DECAY OF BRAGG SATELLITES BY INTERDIFFUSION WITH GRADIENT ENERGY

A two-component multilayer of period d reflects X-rays in a series of peaks, the Bragg satellites, at wave-vector transfers q = 2πm/d with m = 1, 2, 3, … When the stack is annealed at a fixed temperature, its components interdiffuse and the peaks change in height. For a weak composition modulation and single scattering, the intensity of order m after a time t is

    I = I₀ exp(−2q² D_q t),   with   D_q = D(1 + 2Kq²/f₂).

Here I₀ is the intensity of the same order at t = 0, D is the interdiffusion coefficient, K is the gradient-energy coefficient, and f₂ is the second composition derivative of the free-energy density. The result holds under premises P1 to P6 below, with f₂ ≠ 0.

1. Premises and conventions

P1. Geometry. The stack is a mixture of two components, A and B. It is described by a smooth field c(z,t), the atomic fraction of B at depth z and time t, which is uniform along the layers. Atoms of both kinds occupy the same fixed volume, so mixing does not change the thickness. The profile is periodic, c(z + d, t) = c(z,t). Its mean over a period is c₀, and the modulation is u = c − c₀.

P2. Free energy. The temperature is uniform and constant. The free energy of one period, per unit area of the stack, is

    F = ∫₀ᵈ [ f(c) + K(∂c/∂z)² ] dz.    (1)

The function f(c) is the free-energy density of a uniform mixture, in J/m³. The constant K ≥ 0, in J/m, sets the cost of a composition gradient. F contains no elastic term. By convention the gradient term carries no factor ½; if it is written as ½K̃(∂c/∂z)², then ½K̃ replaces K in every formula below. Primes on f denote derivatives with respect to c, and f₂ = f″(c₀).

P3. Transport. Atoms are neither created nor lost. The flux j of component B, counted as volume of B per unit area and time, is balanced by an opposite flux of A. It obeys the linear law

    j = −M ∂μ/∂z,    (2)

where μ is the functional derivative of F with respect to c, called the diffusion potential. The mobility M(c) is positive, has the unit m⁵/(J s), and has no explicit dependence on time. We write M₀ = M(c₀).

P4. Weak modulation. The equation of motion is kept to first order in u.

P5. X-ray model. The X-ray field is a scalar wave, corresponding to polarization perpendicular to the plane of incidence, with time factor exp(−iωt). The scattering-length density is linear in composition, b = b₀ + b₁u, with constants b₀ and b₁ ≠ 0. The mean value b₀ is real, so the mean medium does not absorb. A whole number N of periods lies between z = 0 and z = Nd, with a uniform medium of composition c₀ on both sides. The profile is treated as static during each intensity measurement.

P6. Single scattering. The reflected amplitude is kept to first order in b₁u. This is the first Born, or kinematic, approximation.

2. The diffusion potential

Change the profile by a small periodic amount δc(z). To first order in δc, equation (1) changes by

    δF = ∫₀ᵈ [ f′(c) δc + 2·K (∂c/∂z)(∂δc/∂z) ] dz.

Integrate the second term by parts. The boundary term 2·K (∂c/∂z)δc has the same value at z = 0 and at z = d, because both factors are periodic, so it drops out:

    δF = ∫₀ᵈ [ f′(c) − 2·K ∂²c/∂z² ] δc dz.

The functional derivative is defined by δF = ∫₀ᵈ μ δc dz. Therefore

    μ = f′(c) − 2·K ∂²c/∂z².    (3)

The first term depends on the local composition and the second on the curvature of the profile. For a single cosine wave, u ∝ cos(qz), the second term equals 2Kq²u, so for K > 0 it raises μ at the crests and lowers it in the troughs. Since B flows toward lower μ by equation (2), the gradient energy drives B from the crests of such a wave to its troughs.

3. The equation of motion

By P3, the amount of B in any slab changes by the flux that enters one face minus the flux that leaves the other. For a thin slab this gives ∂c/∂t = −∂j/∂z. Inserting (2) and (3) gives the Cahn–Hilliard equation,

    ∂c/∂t = ∂/∂z { M(c) ∂/∂z [ f′(c) − 2·K ∂²c/∂z² ] }.    (4)

Two properties follow from periodicity. First, the integral of ∂j/∂z over a period vanishes, so the mean composition c₀ is constant in time. Second, the rate of change of the free energy is

    dF/dt = ∫₀ᵈ μ (∂c/∂t) dz = −∫₀ᵈ M (∂μ/∂z)² dz ≤ 0,

where the last equality comes from one more integration by parts. The minus sign in (2), together with M > 0, thus ensures that the free energy does not rise during the anneal.

Now apply P4. The Taylor expansions about the mean composition are

    f′(c) = f′(c₀) + f₂u + O(u²),
    M(c) = M₀ + O(u).

The constant f′(c₀) has no gradient, so ∂μ/∂z starts at first order:

    ∂μ/∂z = f₂ ∂u/∂z − 2·K ∂³u/∂z³ + O(u²).

The O(u) part of the mobility multiplies this first-order quantity and therefore contributes at second order. The first-order part of (4) is

    ∂u/∂t = M₀f₂ ∂²u/∂z² − 2M₀K ∂⁴u/∂z⁴.    (5)

For K = 0 this has the form of Fick's second law, ∂u/∂t = D ∂²u/∂z², which identifies the interdiffusion coefficient as

    D = M₀f₂.    (6)

Because M₀ is positive, D has the sign of f₂.

4. Decay of each Fourier component

A smooth periodic modulation has a Fourier series. We use the convention

    u(z,t) = Σₘ uₘ(t) exp(iqₘz),   qₘ = 2πm/d,
    uₘ(t) = (1/d) ∫₀ᵈ u(z,t) exp(−iqₘz) dz,    (7)

where the sum runs over all integers m. The term m = 0 vanishes because u has zero mean. Since u is real, u₋ₘ is the complex conjugate of uₘ. The pair m and −m together form a cosine wave of amplitude 2|uₘ|.

Insert the series into (5). Acting on exp(iqₘz), the second derivative gives a factor −qₘ² and the fourth derivative gives +qₘ⁴. The exponentials are orthogonal over a period, so the coefficients on the two sides must agree term by term:

    duₘ/dt = −Γₘuₘ,   Γₘ = M₀qₘ²(f₂ + 2Kqₘ²).    (8)

No term couples different values of m. Each component therefore evolves independently of the others, as

    uₘ(t) = uₘ(0) exp(−Γₘt).    (9)

The rate Γₘ is real, so a component changes in size while keeping its phase, that is, its position in the stack.

For f₂ ≠ 0, take f₂ out of the bracket in (8) and use (6). With q = qₘ,

    Γₘ = q²D_q,   D_q = D(1 + 2Kq²/f₂).    (10)

The bracket in (8) also appears in the free energy. Expand (1) to second order in u. The linear term integrates to zero because u has zero mean, and Parseval's theorem turns the quadratic terms into

    F − d f(c₀) = d Σ (f₂ + 2Kqₘ²) |uₘ|²,   summed over m ≥ 1.

Thus f₂ + 2Kq² is the stiffness of the mixture against a composition wave of wave number q. The effective coefficient D_q is the mobility times this stiffness, and it tends to D as q tends to zero.

5. From the profile to the satellite intensity

Let λ be the vacuum wavelength of the X-rays and k₀ = 2π/λ. The scattering-length density of P5 enters the wave equation for the field E as

    ∇²E + (k₀² − 4πb)E = 0.

Because b does not vary along the layers, the wave number along them is conserved. Write it as k₀ cos θ, where θ is the grazing angle referred to vacuum. With x the coordinate along the layers in the plane of incidence, put E = ψ(z) exp(ik₀x cos θ). Then

    d²ψ/dz² + κ²ψ = 4πb₁uψ,   κ² = k₀² sin²θ − 4πb₀.    (11)

We take angles for which κ² > 0 and choose κ > 0. Reflection reverses the normal wave number κ, so the wave-vector transfer inside the mean medium is Q = 2κ.

The outgoing Green function of the left side of (11) is G(z) = exp(iκ|z|)/(2iκ). It solves the homogeneous equation for z ≠ 0, and its slope jumps by 1 at z = 0, as a unit point source requires. For a wave of unit amplitude arriving from negative z, equation (11) is therefore equivalent to

    ψ(z) = exp(iκz) + 4πb₁ ∫₀ᴺᵈ G(z − ζ) u(ζ) ψ(ζ) dζ.

The integral already carries one factor b₁u. By P6 we replace ψ(ζ) inside it with the incident wave exp(iκζ). In front of the stack, where z < 0, we have |z − ζ| = ζ − z. The scattered wave there is r exp(−iκz), with

    r = [4πb₁/(iQ)] ∫₀ᴺᵈ u(ζ) exp(iQζ) dζ.    (12)

The satellite of order m is measured at Q = qₘ. By the definition of κ in (11), this is Bragg's law with refraction:

    sin²θ = (mλ/2d)² + λ²b₀/π.

Neither d nor b₀ changes during the anneal, so the angle belonging to each order stays fixed.

Insert the series (7) into (12) and set Q = qₘ. Every term except the one with index −m completes a whole number of oscillations over the stack and integrates to zero. The remaining term gives Nd u₋ₘ, and |u₋ₘ| = |uₘ|. The reflected intensity is the incident intensity I_in times |r|², so

    Iₘ(t) = I_in (4π|b₁|Nd/qₘ)² |uₘ(t)|².    (13)

Each satellite thus measures the squared modulus of one Fourier component of the composition profile.

6. The decay law

The factor in front of |uₘ|² in (13) does not depend on time. For any order that is present at the start, meaning uₘ(0) ≠ 0, it cancels in the ratio of I = Iₘ(t) to I₀ = Iₘ(0). Equations (9) and (10) then give

    I = I₀ exp(−2q² D_q t),
    q = 2πm/d,   D_q = D(1 + 2Kq²/f₂).    (14)

The exponent is twice that of (9) because the intensity is the square of an amplitude. The coefficient K enters doubled because it multiplies the squared gradient in (1), which is varied to obtain μ. The ratio I/I₀ is independent of the X-ray wavelength, the optical contrast b₁, the number of periods and the initial shape of the profile.

When Γₘ > 0, the intensity falls by a factor e in the time

    τₘ = 1/(2Γₘ) = 1/(2q²D_q).    (15)

For f₂ = 0 the form (8) applies directly and gives I = I₀ exp(−4M₀Kq⁴t).

7. Consequences

Separating D from the gradient term. By (14), a plot of ln(I/I₀) against t is a straight line of slope −2q²D_q, so each order yields one value of D_q. These values lie on a second straight line when plotted against q², with intercept D and slope 2DK/f₂. Define

    s = 2Kq₁²/f₂,

and call the effective coefficients of the first two orders D₁ and D₂. Since q₂ = 2q₁, they are D₁ = D(1 + s) and D₂ = D(1 + 4s). Hence 4D₁ − D₂ = 3D and D₂ − D₁ = 3Ds, which gives

    D = (4D₁ − D₂)/3,
    K/f₂ = (D₂ − D₁)/[2q₁²(4D₁ − D₂)].    (16)

Multiplying f₂ and K by a common positive factor and dividing M₀ by it leaves every rate in (8) unchanged. The decay rates therefore fix D and K/f₂ but leave the separate magnitudes of M₀, f₂ and K undetermined.

Ratio of the rates. From (10),

    Γ₂/Γ₁ = 4(1 + 4s)/(1 + s) = 4[4 − 3/(1 + s)].    (17)

For f₂ > 0 this ratio rises from 4 at s = 0, the Fickian value, toward four times that value as s grows without bound.

Apparent interface broadening. By the convolution theorem, smoothing a profile with a normalized Gaussian of variance σ² multiplies uₘ by exp(−qₘ²σ²/2). It therefore multiplies the intensity by exp(−qₘ²σ²). For D > 0, comparison with (14) gives

    σ² = 2D_q t.    (18)

For K = 0 all orders share one value of σ, and the anneal is a Gaussian smoothing of the profile. For K > 0 the value of σ rises with m, so no single Gaussian reproduces the decay of two different orders.

Dependence on the period. For K > 0 define the length

    d_K = 2π √(2·K/|f₂|),    (19)

so that 2Kq²/|f₂| = (m d_K/d)². For f₂ > 0, equation (15) for the first order becomes

    τ₁ = d⁴/[8π²D(d² + d_K²)].

The lifetime of the first order scales as d² when d ≫ d_K and as d⁴ when d ≪ d_K. At d = d_K the two terms of (8) contribute equally to the rate.

Negative f₂. If f₂ < 0 and K > 0, then D is negative and (8) reads

    Γₘ = M₀|f₂| qₘ² [ (m d_K/d)² − 1 ].    (20)

Orders with m < d/d_K grow, and orders with m > d/d_K decay. In a stack with d < d_K every order decays in spite of the negative D. In a stack with d > d_K the first satellite brightens. This growth agrees with dF/dt ≤ 0, because the stiffness f₂ + 2Kq² of a growing component is negative and its growth lowers F.

8. What a weak modulation requires of the second order

Premise P4 is a limit of small amplitude at fixed m and t. For the second satellite it can be turned into a quantitative condition by keeping one more power of u. Take f₂ > 0 and a constant mobility M₀, and let f₃ = f‴(c₀). Equation (4) becomes

    ∂u/∂t = M₀ ∂²/∂z² [ f₂u + ½f₃u² − 2·K ∂²u/∂z² ].

Start from the profile

    u(z,0) = A₁ cos(q₁z) + A₂ cos(2q₁z),    (21)

with A₁ and A₂ both nonzero and of first order in smallness. To second order, the term u² may be evaluated with the linear solution (9). By the identity cos²x = (1 + cos 2x)/2, its part proportional to cos(2q₁z) has the coefficient ½A₁² exp(−2Γ₁t). The second derivative multiplies this part by −4q₁². The amplitude a(t) of cos(2q₁z) therefore obeys

    da/dt = −Γ₂a − M₀f₃q₁²A₁² exp(−2Γ₁t).

Multiply by exp(Γ₂t) and integrate from 0 to t, with a(0) = A₂. The result is

    a(t) = A₂ exp(−Γ₂t) [1 − η(t)],
    η(t) = (M₀f₃q₁²A₁²/A₂) [exp((Γ₂ − 2Γ₁)t) − 1]/(Γ₂ − 2Γ₁).    (22)

The quantity η is the relative correction to the amplitude, so applying (14) to the second satellite requires |η| ≪ 1. By (17), Γ₂ is at least 4Γ₁, and the exponent in η is positive. For f₃ ≠ 0 the size of η thus increases with time, and the condition limits the length of the anneal as well as the initial amplitude.

9. Numerical illustration: a model Cr/Sc multilayer

Take a Cr/Sc multilayer of period d = 1.6 nm, with c the atomic fraction of Sc, annealed for t = 3600 s at constant temperature. The stack is modelled by P1 to P6 with the weakly modulated profile (21). The following values are assumed parameters of the model, so the results describe the model and are not material data for Cr/Sc:

    mean composition   c₀ = 1/2
    initial amplitudes   A₁ = 0.05 and A₂ = 0.02
    constant mobility   M₀ = 1.0 × 10⁻³³ m⁵/(J s)
    second derivative   f₂ = 1.0 × 10⁹ J/m³
    third derivative   f₃ = 1.0 × 10⁹ J/m³
    gradient-energy coefficient   K = 2.0 × 10⁻¹¹ J/m

Equation (6) gives D = 1.00 × 10⁻²⁴ m²/s, and (19) gives d_K = 1.26 nm. The first two orders lie at q₁ = 3.93 nm⁻¹ and q₂ = 7.85 nm⁻¹, so s = 0.617. Equations (10), (14), (15) and (18) then give the following.

    First order
    D₁ = 1.62 × 10⁻²⁴ m²/s
    τ₁ = 2.01 × 10⁴ s
    I/I₀ = 0.836, against 0.895 with K = 0
    σ = 0.108 nm, against 0.0849 nm with K = 0

    Second order
    D₂ = 3.47 × 10⁻²⁴ m²/s
    τ₂ = 2340 s
    I/I₀ = 0.214, against 0.641 with K = 0
    σ = 0.158 nm, against 0.0849 nm with K = 0

The gradient energy speeds up the decay of both orders, and it raises the ratio Γ₂/Γ₁ from 4 to 8.58. At the end of the anneal, the correction (22) to the amplitude of the second order is η = 0.0095, which meets the condition of section 8.

The lifetime τₘ of each order bends from a d² law at long periods to a d⁴ law at short ones, as the figure shows by plotting (15) against d, with D = 1.00 × 10⁻²⁴ m²/s and d_K = 1.26 nm held fixed, beside the Fickian lines for K = 0. The bend lies at d = m d_K, where the gradient energy halves the lifetime, so the second order leaves its Fickian line at twice the period at which the first does. The model stack, with d = 1.6 nm, lies between the two bends.

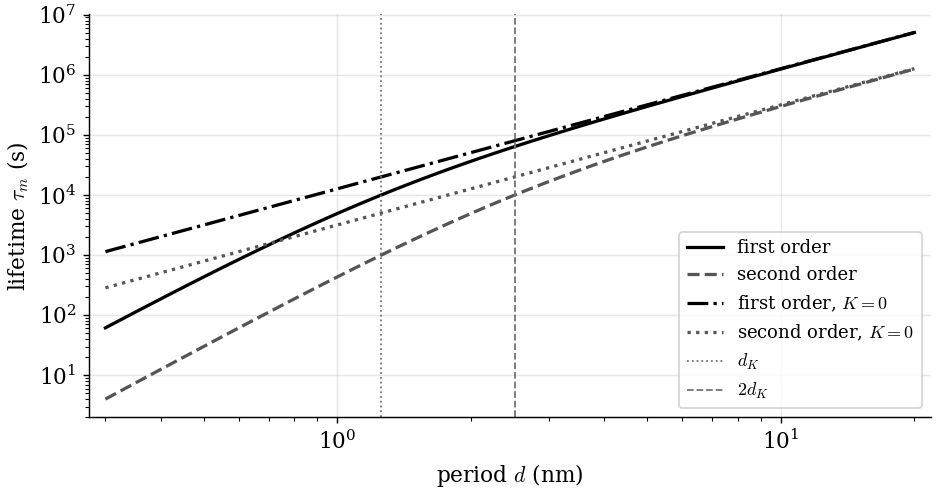

With the sign of f₂ reversed and M₀ and K unchanged, equation (20) applies with d/d_K = 1.27. This lies between one and two, so the same anneal raises the first order to I/I₀ = 1.04 and lowers the second to I/I₀ = 0.521.

For the positive f₂ of the list, reading the two decays with Fick's law alone would overestimate D by a factor of 1.62 from the first order and by a factor of 3.47 from the second. Combining the same two decays through (16) returns the model's values, D = 1.00 × 10⁻²⁴ m²/s and K/f₂ = 0.0200 nm².